# Coupling threshold of a piezoelectric harvester: response to damping, capacitance, coupling and mass

## Question

An AlN cantilever with a tip mass vibrates in vacuum, has a short-circuit quality factor $Q$ = 1000, and feeds a resistor $R$. Its base is shaken with a fixed acceleration amplitude $A$. The drive frequency and $R$ are tuned for the greatest power, $P_0$. One thing is then changed at a time:

- **(a)** The damping coefficient is halved.
- **(b)** Gas is admitted, modelled as five times the damping coefficient at fixed mass and stiffness.
- **(c)** A stray capacitance equal to the beam's own is put across the terminals.
- **(d)** The stray capacitance is four times the beam's own.
- **(e)** The piezoelectric coefficient is doubled at fixed stiffness and capacitance.
- **(f)** The tip mass is doubled at fixed stiffness and damping coefficient.

Predict the sign and size of the change in power and in the spacing of the optimum frequencies, with frequency and load retuned. Then find the power if neither is retuned.

## Model

Premises: one linear mode, viscous damping, a lossless dielectric, a purely resistive load, and a sinusoidal steady state. With tip displacement $x$ relative to the base and terminal voltage $v$,

$$m\ddot x+c\dot x+kx-\theta v=-mA\cos\omega t,\qquad C\dot v+\frac vR+\theta\dot x=0. \tag{1}$$

Here $m$ is the mass, $c$ the damping coefficient, $k$ the short-circuit stiffness, $\theta$ the force per volt, and $C$ the total capacitance at fixed $x$. Define

$$\omega_0=\sqrt{\frac km},\qquad Q=\frac{m\omega_0}{c},\qquad K^2=\frac{\theta^2}{kC},\qquad \Omega=\frac{\omega}{\omega_0}.$$

On open circuit $v=-\theta x/C$. The stiffness becomes $k(1+K^2)$, and the undamped natural frequency becomes $\omega_{\rm oc}=\omega_0\sqrt{1+K^2}$.

Phasors go as $e^{i\omega t}$, amplitudes are peak values, and powers are time averages.

## Available power

Let $U$ and $V$ be the phasors of velocity and voltage, and $Z_m=c+i(m\omega-k/\omega)$. Equations (1) become

$$Z_mU-\theta V=-mA,\qquad (i\omega C+1/R)V=-\theta U.$$

Eliminate $U$. The resistor sees a current source $I_N=\theta mA/Z_m$ in parallel with the admittance

$$Y=G+iB=i\omega C+\frac{\theta^2}{Z_m}.$$

Since $G=\theta^2c/|Z_m|^2$, the ratio $|I_N|^2/(8G)$ is independent of frequency. The load power $P=|V|^2/(2R)$ is therefore

$$P=\eta P_{\rm av},\qquad P_{\rm av}=\frac{(mA)^2}{8c},\qquad \eta=\frac{4GR}{(1+GR)^2+(BR)^2}. \tag{2}$$

The denominator of $\eta$ exceeds the numerator by $(1-GR)^2+(BR)^2$. So $\eta\le1$, with equality if and only if $B=0$ and $R=1/G$. The available power $P_{\rm av}$ contains neither $\theta$ nor $C$.

At fixed frequency write $\eta=4G/(1/R+2G+|Y|^2R)$. The best resistor is $R=1/|Y|$, and it gives

$$\eta=\frac{2}{1+\sqrt{1+\beta^2}},\qquad \beta=\frac BG. \tag{3}$$

## Threshold

Put $w=\Omega^2$. Separating $Y$ into real and imaginary parts gives

$$\frac{G}{\omega_0C}=\frac{K^2w/Q}{(w-1)^2+w/Q^2},\qquad \frac{B}{\omega_0C}=\Omega\left[1-\frac{K^2(w-1)}{(w-1)^2+w/Q^2}\right].$$

Their ratio is

$$\beta=\frac{Q}{K^2}\,\frac{w^2-pw+q}{\sqrt w},\qquad p=2+K^2-\frac1{Q^2},\qquad q=1+K^2. \tag{4}$$

Full power needs a positive root of $w^2-pw+q$. Since $q>0$, one exists if and only if $p\ge2\sqrt q$. Now

$$p\pm2\sqrt q=(\sqrt q\pm1)^2-\frac1{Q^2},$$

so the condition is $\sqrt{1+K^2}\ge1+1/Q$. Squaring,

$$\boxed{K^2\ge K_c^2=\frac2Q+\frac1{Q^2}} \tag{5}$$

Equivalently $\Delta\ge\Gamma$, with the gap $\Delta=\omega_{\rm oc}-\omega_0$ and the damping rate $\Gamma=c/m=\omega_0/Q$. The gap between the open- and short-circuit frequencies must reach the damping rate.

### Above threshold

There are two roots, with $\Omega_+^2+\Omega_-^2=p$ and $\Omega_+\Omega_-=\sqrt q$. Hence $(\Omega_+\pm\Omega_-)^2=p\pm2\sqrt q$, and the two optimum frequencies are

$$\omega_\pm=\tfrac12\sqrt{(\omega_{\rm oc}+\omega_0)^2-\Gamma^2}\pm\tfrac12\,\delta\omega,\qquad \delta\omega=\sqrt{\Delta^2-\Gamma^2}. \tag{6}$$

Both give $P=P_{\rm av}$. They merge at threshold, where the splitting $\delta\omega$ vanishes.

Each has its own load. The condition $B=0$ reads $\omega C=\theta^2\,{\rm Im}\,Z_m/|Z_m|^2$. Dividing by $G=1/R$,

$$s_\pm\equiv\omega_\pm R_\pm C=\frac{{\rm Im}\,Z_m}{c}=Q\left(\Omega_\pm-\frac1{\Omega_\pm}\right). \tag{7}$$

The right side increases with $\Omega$, so $s_-<s_+$.

### Below threshold

Now $\beta>0$ at every frequency, and $\beta$ diverges as $w\to0$ and as $w\to\infty$. By (3) the best frequency is the one that minimises $\beta$. Setting $d\beta/dw=0$ gives $3w^2-pw-q=0$, which has one positive root:

$$w_*=\frac{p+\sqrt{p^2+12q}}{6}. \tag{8}$$

There is a single optimum, and its power is less than $P_{\rm av}$.

### Large-Q form, for estimates

Set $\kappa=K^2Q$ and $w=1+y/Q$, and let $Q\to\infty$ at fixed $\kappa$ and $y$. Then $\beta\to(y^2-\kappa y+1)/\kappa$, and the threshold becomes $\kappa=2$. Below it the minimum lies at $y=\kappa/2$, with $\beta=1/\kappa-\kappa/4$. Above it $\Delta/\Gamma\to\kappa/2$. Equations (3) and (6) become

$$\eta_{\max}=1-\left(\frac{2-\kappa}{2+\kappa}\right)^2\quad(\kappa\le2),\qquad \delta\omega=\frac\Gamma2\sqrt{\kappa^2-4}\quad(\kappa\ge2). \tag{9}$$

The loss is of second order in the shortfall $2-\kappa$. At half the threshold, $\kappa=1$, the efficiency is still $\eta_{\max}=8/9$.

## The reference cantilever

The model beam has length $L$ and width $b$. It consists of two AlN layers, each of thickness $h$, with the polar axis normal to the layers. Electrodes cover both layers and are wired in parallel so that the charges add. Further premises:

- The mass is a point at the tip. The beam is massless, and the electrodes have neither mass nor stiffness.
- The stress is uniaxial along the beam, $\sigma=ES-e\mathcal E$, and the electric displacement is $D=eS+\varepsilon\mathcal E$. Here $S$ is the strain, $E$ the modulus, $e$ the effective piezoelectric coefficient and $\varepsilon$ the permittivity.
- The field $\mathcal E$ is uniform in each layer, and the electrode charge follows from the layer average of $D$.
- The deflection at distance $\xi$ from the clamp is $x\phi(\xi)$, with $\phi=\xi^2(3L-\xi)/(2L^3)$.

At height $z$ above the midplane the strain is $-zx\phi''$. The bending energy gives $k$. The mean strain of a layer, of magnitude $h|x|\phi''/2$, gives $\theta$:

$$k=\frac{2Ebh^3}{3}\int_0^L\phi''^2\,d\xi=\frac{2Ebh^3}{L^3},\qquad \theta=ebh\int_0^L\phi''\,d\xi=\frac{3ebh}{2L}.$$

With $C=2\varepsilon bL/h$ the dimensions cancel from the coupling:

$$K^2=\frac{9e^2}{16E\varepsilon}.$$

The compiled elastic constants (Oses 2018) are $C_{11}$ = 410.5 GPa, $C_{12}$ = 148.5 GPa, $C_{13}$ = 98.9 GPa and $C_{33}$ = 388.5 GPa. Inverting the stiffness matrix for uniaxial stress in the basal plane gives

$$E=\frac{(C_{11}-C_{12})\left[C_{33}(C_{11}+C_{12})-2C_{13}^2\right]}{C_{11}C_{33}-C_{13}^2},$$

or $E$ = 346 GPa. The model takes for $\varepsilon/\varepsilon_0$ the compiled static dielectric constant along the polar axis, 9.21 (Feneberg 2013).

Assumed parameters: $e$ = 0.5 C/m², $L$ = 1 mm, $b$ = 200 µm, $h$ = 2 µm and $m$ = 0.1 mg. The results below are those of this model. The drive amplitude is $A$ = 0.5 m/s².

| Quantity | Value |
|---|---|
| $k$ | 1.11 N/m |
| $\theta$ | 300 nN/V |
| $C$ | 16.3 pF |
| $\omega_0/2\pi$ | 529.47 Hz |
| $K^2$ | 0.004986 |
| $K_c^2$ | 0.002001 |
| $\kappa$ | 4.99 |
| $\Delta/2\pi$ | 1.32 Hz |
| $\Gamma/2\pi$ | 0.529 Hz |
| $\delta\omega/2\pi$ | 1.21 Hz |

The reference is above threshold, so $P_0=P_{\rm av}$ = 0.939 nW.

## Predictions by reasoning

For each change ask two things. Does $P_{\rm av}\propto m^2/c$ move? Does $\kappa=K^2Q$ stay above 2? For sizes use (9), with the reference value rounded to $\kappa=5$.

**(a) Half the damping.** $P_{\rm av}$ doubles and $\kappa$ rises to 10, so the power doubles. The gap $\Delta$ is unchanged and $\Gamma$ halves. The splitting therefore grows, but by (6) it stays below $\Delta$. Estimated factor: 1.07.

**(b) Five times the damping.** $P_{\rm av}$ falls to one fifth, and $\kappa$ falls to 1, below threshold. The two optima give way to one. The power falls by more than the available power does, to $\tfrac15\cdot\tfrac89$ = 0.178 of $P_0$.

**(c) Capacitance doubled.** $P_{\rm av}$ is unchanged. The coupling $K^2$ halves, and $\kappa=5/2$ is still above threshold, so no power is lost. The gap shrinks at fixed $\Gamma$, and the optima approach each other. Estimated factor on the splitting: 0.327.

**(d) Five times the capacitance.** $P_{\rm av}$ is unchanged, but $\kappa=1$. One optimum remains, with about $8/9$ of $P_0$. Cases (b) and (d) share the same $\kappa$. Their powers differ by a factor of about 5 because damping also lowers $P_{\rm av}$.

**(e) Piezoelectric coefficient doubled.** $\theta$ doubles and $\kappa$ rises to 20. The reference already draws $P_{\rm av}$, so nothing is gained. The gap widens and the optima move apart. Estimated factor on the splitting: 4.34.

**(f) Mass doubled.** $P_{\rm av}$ quadruples. The coupling $K^2$ is unchanged and $Q=\sqrt{km}/c$ grows by $\sqrt2$, so the harvester stays above threshold and the power quadruples. Both $\omega_0$ and $\Delta$ fall by $\sqrt2$, while $\Gamma$ halves. The squared splitting goes from $\Delta^2-\Gamma^2$ to $\Delta^2/2-\Gamma^2/4$. This is a decrease when $\Delta^2>3\Gamma^2/2$, which holds here. Estimated factor on the splitting: 0.740.

## Calculation with frequency and load retuned

Above threshold use (6) and (7). Below threshold use (8) and $R=1/|Y|$. The power follows from (2). Paired entries list the lower optimum first, and $\delta\omega_0$ is the reference splitting.

| Case | $K^2/K_c^2$ | Optimum $\omega/2\pi$ (Hz) | $R$ (MΩ) | $P/P_0$ | $\delta\omega/\delta\omega_0$ |
|---|---|---|---|---|---|
| Reference | 2.49 | 529.53; 530.73 | 3.86; 87.6 | 1 | 1 |
| (a) $c/2$ | 4.98 | 529.48; 530.77 | 1.87; 181 | 2 | 1.07 |
| (b) $5c$ | 0.497 | 530.13 | 18.4 | 0.178 | one optimum |
| (c) $2C$ | 1.25 | 529.60; 530.00 | 4.63; 18.3 | 1 | 0.326 |
| (d) $5C$ | 0.498 | 529.60 | 3.68 | 0.888 | one optimum |
| (e) $2\theta$ | 9.97 | 529.48; 534.71 | 0.926; 359 | 1 | 4.33 |
| (f) $2m$ | 3.52 | 374.41; 375.30 | 3.77; 179 | 4 | 0.740 |

Every predicted sign is confirmed, and the estimated power and splitting ratios agree with the calculated ones within 1%.

Equation (5) also locates the crossings.

- **Damping.** Full power stays within reach down to $Q_c=1/(\sqrt{1+K^2}-1)$ = 402. This lies between the reference and case (b).
- **Stray capacitance.** Full power stays within reach up to $C_p=C(K^2/K_c^2-1)$ = 24.3 pF, or 1.49 times the beam's own capacitance. This lies between cases (c) and (d).

How do two optima become one as stray capacitance is added? The plot shows the power from (3) against drive frequency, with the best resistor $R=1/|Y|$ at each frequency, $Q$ = 1000, and $m$, $k$, $\theta$ and $A$ at their reference values. The two peaks keep the full power $P_0$ as they approach each other and merge at threshold, where the total capacitance is 2.49 times the beam's own; at $5C$ the single peak reaches only 0.888 of $P_0$.

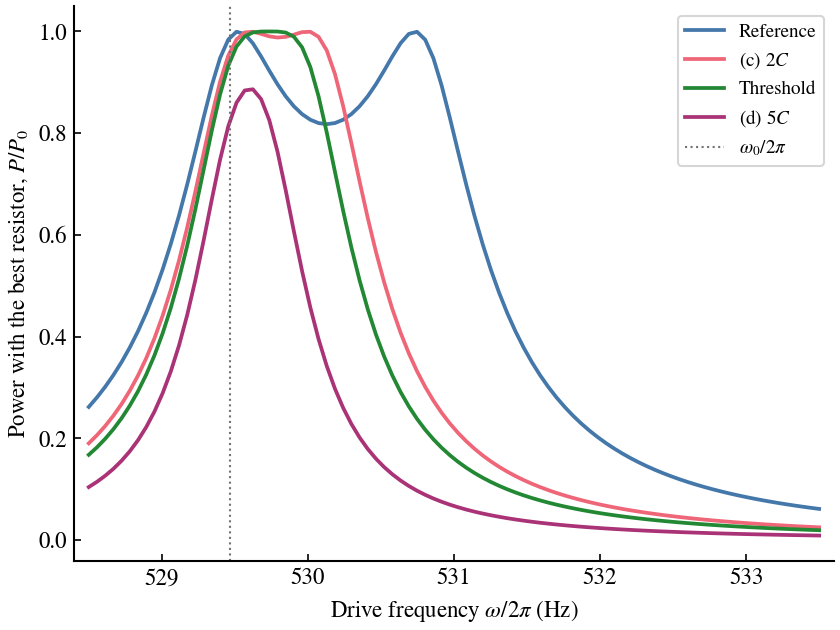

## Calculation without retuning

Keep $\omega$ and $R$ at one of the two reference optima. In this section $c$, $C$, $\theta$, $m$, $Q$, $\Omega$ and $s=s_\pm$ denote reference values.

**Signs first.** A change of $C$ or $\theta$ leaves $P_{\rm av}$ fixed and spoils the match, so the power falls for either direction of change. A change of $c$ or $m$ moves $P_{\rm av}$ and also spoils the match, so the power lies below the retuned value.

**Sizes.** Eliminate $V$ instead of $U$. The circuit then loads the mass with the impedance $Z_L=\theta^2/(i\omega C+1/R)$, and

$$P=\frac{(mA)^2\,{\rm Re}\,Z_L}{2\,|Z_m+Z_L|^2}.$$

At an optimum $Y=1/R$, so $\theta^2/Z_m=1/R-i\omega C$ and $Z_L$ is the complex conjugate of $Z_m$. By (7), $Z_m=c(1+is)$ and $Z_L=c(1-is)$.

For damping $c\to gc$, the reactances still cancel and $Z_m+Z_L=(1+g)c$:

$$\frac{P}{P_0}=\frac{4}{(1+g)^2}.$$

For capacitance $C\to(1+\gamma)C$, use (2) with $GR=1$ and $BR=\gamma s$:

$$\frac{P}{P_0}=\frac{4}{4+\gamma^2s^2}.$$

For coupling $\theta\to\lambda\theta$, the load impedance is multiplied by $\lambda^2$:

$$\frac{P}{P_0}=\frac{4\lambda^2}{(1+\lambda^2)^2+s^2(1-\lambda^2)^2}.$$

For mass $m\to\mu m$, the force is multiplied by $\mu$ and $Z_m+Z_L=c\,[2+i(\mu-1)Q\Omega]$:

$$\frac{P}{P_0}=\frac{4\mu^2}{4+(\mu-1)^2Q^2\Omega^2}.$$

The reference has $s_-$ = 0.209 and $s_+$ = 4.76. The table gives $P/P_0$.

| Case | Held at $\omega_-$, $R_-$ | Held at $\omega_+$, $R_+$ | Retuned |
|---|---|---|---|
| (a) $g=1/2$ | 1.78 | 1.78 | 2 |
| (b) $g=5$ | 0.111 | 0.111 | 0.178 |
| (c) $\gamma=1$ | 0.989 | 0.150 | 1 |
| (d) $\gamma=4$ | 0.851 | 0.0109 | 0.888 |
| (e) $\lambda=2$ | 0.630 | 0.0698 | 1 |
| (f) $\mu=2$ | 1.60 × 10⁻⁵ | 1.59 × 10⁻⁵ | 4 |

- A change of damping acts equally at both optima, because $s$ drops out.
- A change of capacitance or coupling costs less at the lower optimum, because $s_-<s_+$.
- Doubling the piezoelectric coefficient leaves the retuned power unchanged but lowers the power at fixed settings.
- Doubling the mass raises the retuned power fourfold. At fixed settings it adds a reactance $Q\Omega c$ against a total resistance $2c$, and the response changes sign: the power falls to about $16/Q^2$ of $P_0$.